# Appendix. Averaging before exponentiating in the Feynman–Kac formula

The attempt in A.2 is **wrong**: it exchanges an average with an exponential and finds an infinite ground-state energy for a harmonic bond.

## A.1 Model and conventions

Let $H=-D\,\partial_x^2+V(x)$, with $D=\hbar^2/2m$ and $V$ continuous and bounded below. The projection time $\tau$ has the dimension of inverse energy. The symbol $\mathbb E_x$ averages over Brownian paths $B_s$ starting at $x$, whose independent Gaussian increments have mean zero and variance $2D\,\Delta s$. For bounded continuous $\psi$, the Feynman–Kac formula, derived in A.5, reads

$$
(e^{-\tau H}\psi)(x)=\mathbb E_x\big[e^{-A}\,\psi(B_\tau)\big],\qquad A=\int_0^\tau V(B_s)\,ds. \tag{1}
$$

We model CO by $V=\tfrac12m\omega^2x^2$, where $m$ is the reduced mass and the bond displacement $x$ ranges over the real line. Define $u=\hbar\omega\tau$, $\ell=\sqrt{\hbar/m\omega}$ and $y=x/\ell$. Take $\psi=1$ and start at the origin, dropping the subscript on $\mathbb E$. In terms of the real normalised eigenfunctions $\phi_n$ and energies $E_n$,

$$
Z(\tau)\equiv\mathbb E[e^{-A}]=\sum_n e^{-\tau E_n}\,\phi_n(0)\int\phi_n\,dx .
$$

The ground state is positive, so its coefficient is nonzero and

$$
E_0=\lim_{\tau\to\infty}\mathcal E(\tau),\qquad \mathcal E(\tau)=-\frac{\ln Z(\tau)}{\tau}. \tag{2}
$$

## A.2 The wrong attempt

Since $\mathbb E[B_s^2]=2Ds$,

$$
\mathbb E[A]=\int_0^\tau m\omega^2Ds\,ds=\frac{u^2}{4}. \tag{3}
$$

Moving the average into the exponent replaces $Z$ by

$$
Z_{\rm w}=e^{-\mathbb E[A]}=e^{-u^2/4}\qquad\textbf{(wrong)}. \tag{4}
$$

Equation (2) then gives

$$
\mathcal E_{\rm w}(\tau)=\frac{\hbar\omega\,u}{4},\qquad E_0=\infty\qquad\textbf{(wrong)}. \tag{5}
$$

## A.3 The symptom

The estimate (5) grows linearly with projection time and never levels off. Yet the trial function $e^{-ay^2/2}$, with $a>0$, has energy $\hbar\omega(a+1/a)/4$. At $a=1$ the variational principle gives $E_0\le\hbar\omega/2$, which contradicts (5).

## A.4 The faulty line

Equation (3) is correct; the fault is in (4). The exponential lies above its tangent at $\bar A=\mathbb E[A]$:

$$
e^{-A}\ge e^{-\bar A}\,\big[1-(A-\bar A)\big].
$$

Averaging gives Jensen's inequality $Z\ge Z_{\rm w}$, with equality precisely when $A$ is almost surely constant. For Gaussian paths $\operatorname{Cov}(B_s^2,B_t^2)=8D^2\min(s,t)^2$, so

$$
\operatorname{Var}A=2m^2\omega^4D^2\int_0^\tau\!\!\int_0^\tau\min(s,t)^2\,ds\,dt=\frac{u^4}{12}. \tag{6}
$$

The inequality is therefore strict for $\tau>0$. The attempt establishes the upper bound $\mathcal E<\mathcal E_{\rm w}$, which becomes empty as $\tau\to\infty$.

## A.5 The mended derivation

Put $\epsilon=\tau/N$. The kernel of $e^{\epsilon D\partial_x^2}$ is a normalised Gaussian of variance $2D\epsilon$, the transition density of $B_s$. Hence

$$
\Big[\big(e^{\epsilon D\partial_x^2}e^{-\epsilon V}\big)^N\psi\Big](x)
=\mathbb E_x\Big[e^{-\epsilon\sum_{j=1}^N V(B_{j\epsilon})}\,\psi(B_\tau)\Big].
$$

For square-integrable $\psi$, the left side tends to $e^{-\tau H}\psi$ by the Trotter formula. On the right, the Riemann sum tends to $A$ on each continuous path, and the lower bound on $V$ permits dominated convergence. This proves (1), which extends to bounded $\psi$ by truncation. Each path receives its weight before the average is taken.

For the oscillator, $f=\mathbb E_x[e^{-A}]$ is thus the bounded solution of

$$
\partial_u f=\tfrac12\partial_y^2f-\tfrac12y^2f,\qquad f|_{u=0}=1 .
$$

Inserting $f=C(u)\,e^{-b(u)y^2/2}$ and matching powers of $y$ gives $b'=1-b^2$ and $C'/C=-b/2$, with $b(0)=0$ and $C(0)=1$. Therefore $b=\tanh u$, and at the origin

$$
Z=C=(\cosh u)^{-1/2}. \tag{7}
$$

Equation (2) now yields

$$
\mathcal E(\tau)=\frac{\hbar\omega}{2}\,\frac{\ln\cosh u}{u}
=\frac{\hbar\omega}{2}\left[1-\frac{\ln2-\ln(1+e^{-2u})}{u}\right]
\;\longrightarrow\;E_0=\frac{\hbar\omega}{2}. \tag{8}
$$

Differentiating $Z$ shows what the exchange discarded:

$$
-\partial_\tau\ln Z=\frac{\mathbb E[V(B_\tau)\,e^{-A}]}{\mathbb E[e^{-A}]}=\frac{\hbar\omega}{2}\tanh u .
$$

The weighted endpoints have mean square displacement $\ell^2\tanh u$, which saturates. Equation (4) substitutes the free-diffusion value $\ell^2u$, so the potential no longer confines the paths.

Hard walls at $\pm L$ follow from $V=\lambda\max(|x|-L,0)^2$ as $\lambda\to\infty$. A path reaching a wall before $\tau$ almost surely crosses it, and its weight tends to zero; a path staying inside keeps weight one. Paths are thus killed at first exit, and $Z$ becomes the survival probability. The exchange would give $Z_{\rm w}\to0$ for every $\tau>0$, because $\mathbb E[A]$ is then a positive multiple of $\lambda$.

## A.6 Size of the error for the CO model

From (4) and (7),

$$
\ln\frac{Z}{Z_{\rm w}}=\frac{u^2}{4}-\frac12\ln\cosh u=\frac{u^4}{24}+O(u^6).
$$

The leading term is half the variance (6), so a short-time check through order $u^2$ misses the slip.

Take atomic masses of 12 and 16 amu and an assumed force constant $m\omega^2$ of 1900 N/m. This model has a reduced mass of 6.86 amu, $\hbar\omega$ = 0.269 eV, $\ell$ = 4.76 pm and $E_0$ = 0.134 eV.

| $u$ | $\tau$ (eV$^{-1}$) | $\mathcal E$, correct (eV) | $\mathcal E_{\rm w}$, wrong (eV) | $Z/Z_{\rm w}$ |
|---|---|---|---|---|
| 1 | 3.72 | 0.0583 | 0.0672 | 1.03 |
| 2 | 7.44 | 0.0891 | 0.134 | 1.40 |
| 5 | 18.6 | 0.116 | 0.336 | 60.1 |
| 10 | 37.2 | 0.125 | 0.672 | 6.86 × 10⁸ |

The wrong estimate passes through $E_0$ at $u=2$ without stopping there. At $u$ = 10 it is 5.0 times $E_0$, and the unweighted endpoints have a root-mean-square displacement of 15.1 pm, against 4.76 pm with the weights. The correct estimate at that time lies 6.9% below $E_0$. By (8), this deficit decays as $1/\tau$ at long times, whereas the error of (5) grows linearly in $\tau$.

The scaled projection time $u$ is varied in the plot of the two estimates (5) and (8), with the CO value $\hbar\omega$ = 0.269 eV held fixed. Both start with the same slope, but the correct $\mathcal E$ bends over and approaches $E_0$ = 0.134 eV from below. The wrong $\mathcal E_{\rm w}$ stays above it, as Jensen's inequality requires, and rises through $E_0$ along a straight line.

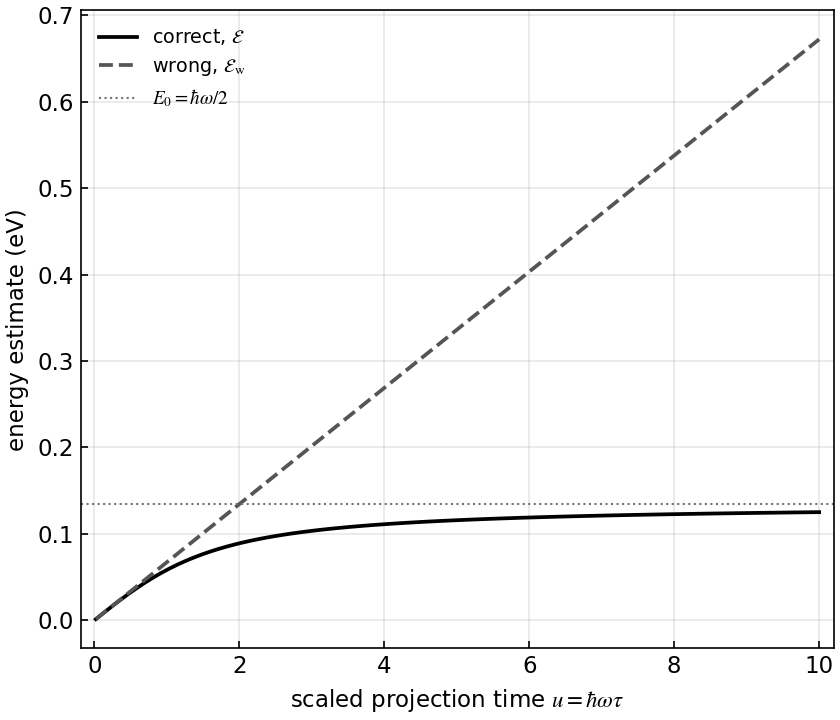

